\section{Dielectric relaxation in an asymmetric double well}

A defect that can occupy two configurations with different dipole moments responds to an electric field by redistributing its occupation between them. The derivation below finds the relaxation time and the complex permittivity of a solid containing many such defects, when the two configurations differ in energy.

\subsection{Premises and conventions}

SI units are used, $k$ is the Boltzmann constant and $T$ the temperature. Harmonic fields vary as $e^{-i\omega t}$, and the relative permittivity is written $\varepsilon=\varepsilon'+i\varepsilon''$, so that absorption corresponds to $\varepsilon''>0$. The vacuum permittivity is $\varepsilon_{\mathrm{vac}}$. The premises are as follows.

\begin{enumerate}
\item The solid contains $N$ identical, mutually independent defects per unit volume. Each has two states, 1 and 2, with dipole moments $+\mu\mathbf{u}$ and $-\mu\mathbf{u}$. The unit vector $\mathbf{u}$ is fixed for each defect and distributed isotropically over the defects.
\item Without a field the energies of states 1 and 2, measured from their mean, are $-V/2$ and $+V/2$, with $V\ge 0$. The saddle between the wells lies at energy $W>V/2$ above the same mean.
\item The field acting on a defect is the macroscopic field $E$. With $\theta$ the angle between $\mathbf{u}$ and the field, the energies become
\begin{equation}
E_1=-\frac{V}{2}-\mu E\cos\theta,\qquad
E_2=+\frac{V}{2}+\mu E\cos\theta .
\label{eq:levels}
\end{equation}
The saddle energy becomes $W+bE$, where the constant $b$ may depend on $\theta$.
\item Jumps are thermally activated, with the same attempt frequency $\nu$ in both wells, and the rates follow the instantaneous value of the field.
\item The field is weak, $\mu|E|\ll kT$ and $|bE|\ll kT$, and the response is kept to first order in $E$. Before the field is applied the defects are in equilibrium.
\item All other polarisation of the solid follows the field without delay and gives a real, isotropic permittivity $\varepsilon_\infty$.
\end{enumerate}

\subsection{Jump rates and the relaxation time}

The barrier for leaving a well is the saddle energy minus the energy of that well. Premise 4 therefore gives
\begin{align}
w_{12}&=\nu\exp\!\left[-\frac{W+bE+V/2+\mu E\cos\theta}{kT}\right],\label{eq:w12}\\
w_{21}&=\nu\exp\!\left[-\frac{W+bE-V/2-\mu E\cos\theta}{kT}\right],\label{eq:w21}
\end{align}
where $w_{12}$ is the rate from 1 to 2 and $w_{21}$ the rate from 2 to 1. Their ratio is $w_{12}/w_{21}=e^{-(E_2-E_1)/kT}$, which is the condition of detailed balance for two states of equal statistical weight.

Let $p_1$ and $p_2=1-p_1$ be the occupation probabilities. Gain and loss of state 1 give
\begin{equation}
\frac{dp_1}{dt}=-w_{12}p_1+w_{21}p_2 .
\label{eq:master}
\end{equation}
The mean moment along $\mathbf{u}$ is $\mu s$, with $s=p_1-p_2$. Inserting $p_1=(1+s)/2$ and $p_2=(1-s)/2$, and using $ds/dt=2\,dp_1/dt$, one finds
\begin{equation}
\frac{ds}{dt}=(w_{21}-w_{12})-(w_{12}+w_{21})\,s .
\label{eq:s}
\end{equation}

Define the half-splitting $\Delta=V/2+\mu E\cos\theta$. The two exponentials in \eqref{eq:w12} and \eqref{eq:w21} share the factor $e^{-(W+bE)/kT}$ and otherwise differ in the sign of $\Delta$. Hence
\begin{align}
w_{12}+w_{21}&=2\nu\,e^{-(W+bE)/kT}\cosh\frac{\Delta}{kT}\equiv R(E),\label{eq:R}\\
w_{21}-w_{12}&=2\nu\,e^{-(W+bE)/kT}\sinh\frac{\Delta}{kT}=R(E)\tanh\frac{\Delta}{kT}.
\end{align}
Equation \eqref{eq:s} then takes the form
\begin{equation}
\frac{ds}{dt}=-R(E)\left[s-\tanh\frac{\Delta}{kT}\right].
\label{eq:relax}
\end{equation}
At constant field $s$ approaches $\tanh(\Delta/kT)$ exponentially at the rate $R(E)$. In zero field this rate defines the relaxation time $\tau$:
\begin{equation}
\boxed{\;\frac{1}{\tau}=w_{12}+w_{21}=2\nu\,e^{-W/kT}\cosh\frac{V}{2kT}\;}
\label{eq:tau}
\end{equation}
with the rates taken at $E=0$.

The reference level of $W$ matters in this formula. If the barrier is measured from the lower well instead, its height is $H=W+V/2$, and substitution of $W=H-V/2$ gives the equivalent form
\begin{equation}
\frac{1}{\tau}=\nu\,e^{-H/kT}\left(1+e^{V/kT}\right).
\label{eq:H}
\end{equation}

\subsection{Linear response of one defect}

Abbreviate $x=V/2kT$. In zero field the equilibrium value is $s_0=\tanh x$. Write $s=s_0+s_1$, with $s_1$ of first order in $E$, and expand the equilibrium value in \eqref{eq:relax}:
\begin{equation}
\tanh\frac{\Delta}{kT}=\tanh x+\frac{\mu E\cos\theta}{kT}\,\mathrm{sech}^2x+O(E^2).
\end{equation}
The zeroth-order terms cancel in the square bracket of \eqref{eq:relax}, so the bracket is itself of first order. The field dependence of $R(E)$ multiplies this bracket and contributes at second order. To first order $R(E)$ may therefore be replaced by $1/\tau$:
\begin{equation}
\frac{ds_1}{dt}=-\frac{1}{\tau}\left[s_1-\frac{\mu\cos\theta}{kT}\,\mathrm{sech}^2x\;E(t)\right].
\label{eq:lin}
\end{equation}
The constant $b$ has dropped out: a shift of the saddle by the field changes both rates by the same factor and leaves the linear response unchanged.

Equation \eqref{eq:lin} is a linear equation of first order. Its solution for a field applied to defects in equilibrium is
\begin{equation}
s_1(t)=\frac{\mu\cos\theta}{kT}\,\mathrm{sech}^2x\int_0^\infty\frac{e^{-t'/\tau}}{\tau}\,E(t-t')\,dt' .
\label{eq:memory}
\end{equation}
For $E(t)=E_0e^{-i\omega t}$, after the transient has decayed, the integral equals $E(t)/(1-i\omega\tau)$, so that
\begin{equation}
s_1(t)=\frac{\mu\cos\theta}{kT}\,\frac{\mathrm{sech}^2x}{1-i\omega\tau}\,E(t).
\label{eq:s1}
\end{equation}

\subsection{Average over orientations and the permittivity}

The component along the field of the mean moment of one defect is $\mu s\cos\theta$. With angular brackets for the average over the isotropic distribution of $\mathbf{u}$, the defects contribute the polarisation
\begin{equation}
P_{\mathrm d}=N\mu\left[s_0\langle\cos\theta\rangle+\langle s_1\cos\theta\rangle\right].
\end{equation}
For an isotropic distribution $\cos\theta$ is uniform on $[-1,1]$, which gives
\begin{equation}
\langle\cos\theta\rangle=0,\qquad
\langle\cos^2\theta\rangle=\frac12\int_{-1}^{1}c^2\,dc=\frac13 .
\end{equation}
The permanent moments $\mu s_0\mathbf{u}$ thus cancel in the sum although each defect prefers its lower well. The components of the induced polarisation perpendicular to the field vanish by rotational symmetry about the field direction. What remains is
\begin{equation}
P_{\mathrm d}=\frac{N\mu^2}{3kT}\,\frac{\mathrm{sech}^2x}{1-i\omega\tau}\,E .
\label{eq:P}
\end{equation}

The total polarisation is $P=\varepsilon_{\mathrm{vac}}(\varepsilon-1)E$, of which premise 6 assigns $\varepsilon_{\mathrm{vac}}(\varepsilon_\infty-1)E$ to the host. Division of \eqref{eq:P} by $\varepsilon_{\mathrm{vac}}E$ yields a Debye permittivity:
\begin{equation}
\boxed{\;\varepsilon(\omega)=\varepsilon_\infty+\frac{\Delta\varepsilon}{1-i\omega\tau},\qquad
\Delta\varepsilon=\frac{N\mu^2}{3\varepsilon_{\mathrm{vac}}kT}\,\mathrm{sech}^2\frac{V}{2kT}\;}
\label{eq:main}
\end{equation}

The static limit can be checked without any rates. The partition function of one defect in a constant field is $z=2\cosh(\Delta/kT)$, and its mean moment along the field is $kT\,\partial\ln z/\partial E=\mu\cos\theta\tanh(\Delta/kT)$. Differentiating once more at $E=0$ gives $(\mu^2\cos^2\theta/kT)\,\mathrm{sech}^2x$, and the orientational average reproduces $\Delta\varepsilon$.

The factor $\mathrm{sech}^2x$ has a direct meaning. In zero field $p_1=(1+\tanh x)/2$ and $p_2=(1-\tanh x)/2$, hence
\begin{equation}
\mathrm{sech}^2x=1-\tanh^2x=4p_1p_2 .
\end{equation}
The strength is proportional to the product of the two populations, so a defect confined to one well by a large $V/kT$ contributes little.

\subsection{Loss spectrum and dissipated power}

Separating real and imaginary parts of \eqref{eq:main} gives
\begin{equation}
\varepsilon'=\varepsilon_\infty+\frac{\Delta\varepsilon}{1+\omega^2\tau^2},\qquad
\varepsilon''=\Delta\varepsilon\,\frac{\omega\tau}{1+\omega^2\tau^2}.
\label{eq:parts}
\end{equation}
The derivative of $\varepsilon''$ with respect to $\omega\tau$ is proportional to $1-\omega^2\tau^2$. The loss therefore peaks at $\omega\tau=1$, with height $\Delta\varepsilon/2$. Its area on a logarithmic frequency scale is
\begin{equation}
\int_0^\infty\varepsilon''\,\frac{d\omega}{\omega}
=\Delta\varepsilon\int_0^\infty\frac{dy}{1+y^2}=\frac{\pi}{2}\,\Delta\varepsilon ,
\label{eq:area}
\end{equation}
where $y=\omega\tau$.

For the real field $E_0\cos\omega t$ the polarisation is the real part of $\varepsilon_{\mathrm{vac}}(\varepsilon-1)E_0e^{-i\omega t}$, that is
\begin{equation}
P=\varepsilon_{\mathrm{vac}}E_0\left[(\varepsilon'-1)\cos\omega t+\varepsilon''\sin\omega t\right].
\end{equation}
The field does work on the polarisation at the rate $E\,dP/dt$ per unit volume. Over a period the product $\cos\omega t\sin\omega t$ averages to zero and $\cos^2\omega t$ to $1/2$. The mean dissipated power density is
\begin{equation}
Q=\frac12\,\omega\,\varepsilon_{\mathrm{vac}}\,\varepsilon''E_0^2 .
\label{eq:Q}
\end{equation}

\subsection{What the asymmetry changes}

Let $A_0=N\mu^2/(3\varepsilon_{\mathrm{vac}}kT)$ and $\tau_0=e^{W/kT}/(2\nu)$ be the strength and relaxation time for $V=0$ at the same $W$, $\nu$ and $T$. With $q=\mathrm{sech}\,x$, equations \eqref{eq:tau} and \eqref{eq:main} read $\tau=\tau_0q$ and $\Delta\varepsilon=A_0q^2$, and the loss becomes
\begin{equation}
\varepsilon''=A_0\,\frac{\omega\tau_0\,q^3}{1+\omega^2\tau_0^2q^2}.
\label{eq:q}
\end{equation}
Its logarithmic derivative with respect to $q$ is
\begin{equation}
\frac{\partial\ln\varepsilon''}{\partial q}=\frac{3+\omega^2\tau_0^2q^2}{q\,(1+\omega^2\tau_0^2q^2)}>0 .
\end{equation}
Since $q$ falls as $V$ grows, asymmetry at fixed $W$ lowers the loss at every frequency $\omega>0$, while it moves the peak to higher frequency.

The temperature dependence follows when $W$, $V$, $\nu$, $N$ and $\mu$ do not depend on $T$. The apparent activation energy, defined as minus the slope of $\ln(1/\tau)$ against $1/kT$, is
\begin{equation}
E_{\mathrm a}=-\frac{d\ln(1/\tau)}{d(1/kT)}=W-\frac V2\tanh\frac{V}{2kT}.
\label{eq:Ea}
\end{equation}
On cooling it tends to $W-V/2$, the barrier for leaving the upper well.

For $V>0$ the strength is proportional to $x\,\mathrm{sech}^2x$. The derivative of its logarithm is $1/x-2\tanh x$, which decreases steadily from $+\infty$ to $-2$ and so has one zero. The strength has a single maximum at the root $x^*$ of
\begin{equation}
2x^*\tanh x^*=1,\qquad T^*=\frac{V}{2kx^*},
\label{eq:Tstar}
\end{equation}
with $x^*=$ 0.772. Below $T^*$ the strength falls on cooling and vanishes as $T\to0$, whereas for $V=0$ it grows as $1/T$.

\subsection{Numerical illustration: bistable defects in a gate oxide}

Consider a model amorphous gate oxide, uniform and of thickness 10 nm, between parallel electrodes at 300 K. An alternating voltage of amplitude 0.1 V gives a field amplitude $E_0=$ 0.0100 V/nm. All material parameters that follow are assumed values of the model. The defect density is $N=$ 10²⁰ cm$^{-3}$, and the axes are isotropic. In each defect a charge $+e$ jumps between two sites 0.1 nm apart, while the compensating charge $-e$ is fixed with its centroid at the midpoint. The moments are then $\pm ed/2$, where $d$ is the site separation, and $\mu=$ 8.01 × 10⁻³⁰ C\,m. The saddle is placed at the midpoint, so $b=0$. The remaining assumed parameters are $V=$ 60 meV, $W=$ 0.5 eV, $\nu=$ 10¹³ s$^{-1}$ and $\varepsilon_\infty=$ 4.

\emph{Populations and rates.} The thermal energy is $kT=$ 25.9 meV, which gives $x=$ 1.16 and an upper-well population $p_2=$ 0.0894. The zero-field rates are $w_{12}=$ 1.25 × 10⁴ s$^{-1}$ and $w_{21}=$ 1.27 × 10⁵ s$^{-1}$. Their sum gives $\tau=$ 7.16 × 10⁻⁶ s, and the loss peak lies at the frequency $1/(2\pi\tau)=$ 2.22 × 10⁴ Hz. The apparent activation energy \eqref{eq:Ea} is 0.475 eV.

\emph{Strength.} Equation \eqref{eq:main} gives $\Delta\varepsilon=$ 0.0190, compared with $A_0=$ 0.0583 for symmetric wells of the same $\mu$ and $N$. The strength is largest at $T^*=$ 451 K. The model oxide is below this temperature, so cooling reduces its relaxation strength.

\emph{Linearity.} The ratio $\mu E_0/kT$ is 0.0193. For a static field of size $E_0$, averaging the full $\tanh(\Delta/kT)$ over orientations gives the same strength as \eqref{eq:main} to within one part in a thousand.

\emph{Loss.} At the peak $\varepsilon''=\Delta\varepsilon/2=$ 0.00950, and the loss tangent is
\begin{equation}
\frac{\varepsilon''}{\varepsilon'}=\frac{\Delta\varepsilon/2}{\varepsilon_\infty+\Delta\varepsilon/2},
\end{equation}
which equals 0.00237. By \eqref{eq:Q} with $\omega=1/\tau$, the defects dissipate 0.587 W/cm$^3$ in the model oxide at this field amplitude.

Symmetric wells are compared with wells of increasing asymmetry $V$ in the plot of the loss $\varepsilon''$ against frequency, at fixed $T=$ 300 K and $W=$ 0.5 eV and with the other parameters of the model oxide unchanged. As $V$ grows, the loss falls at every frequency, and its peak becomes lower and moves to higher frequency.

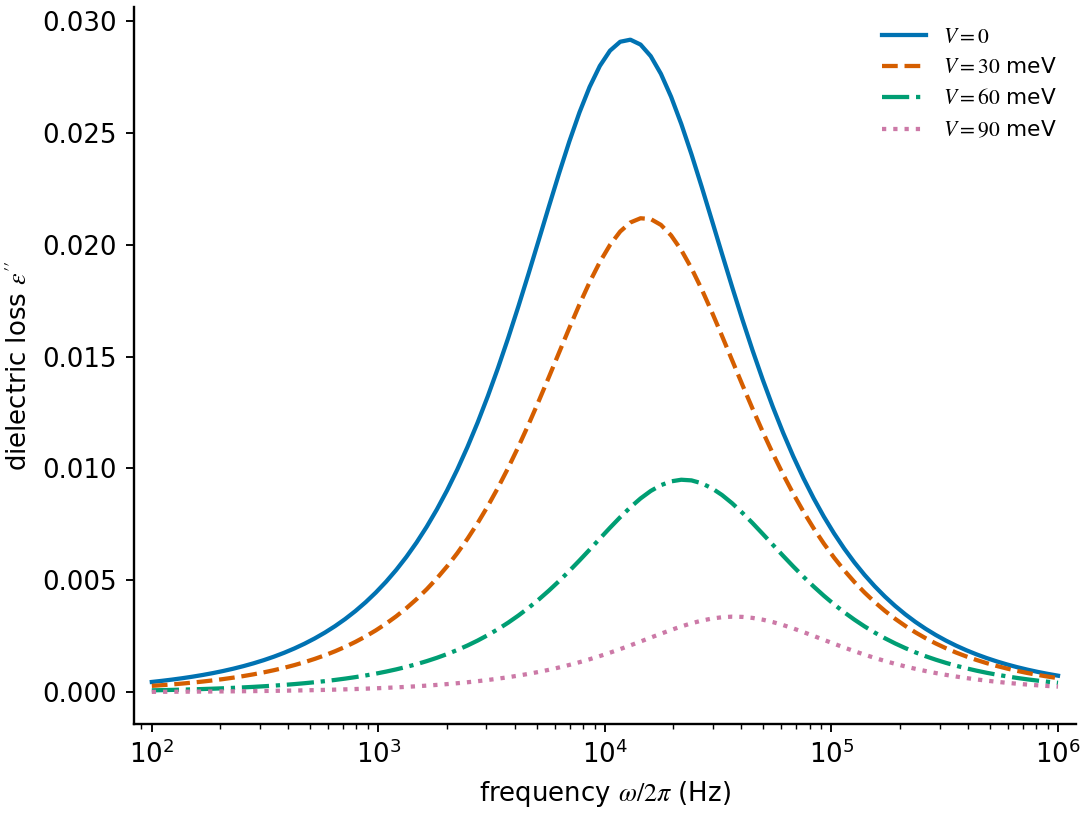

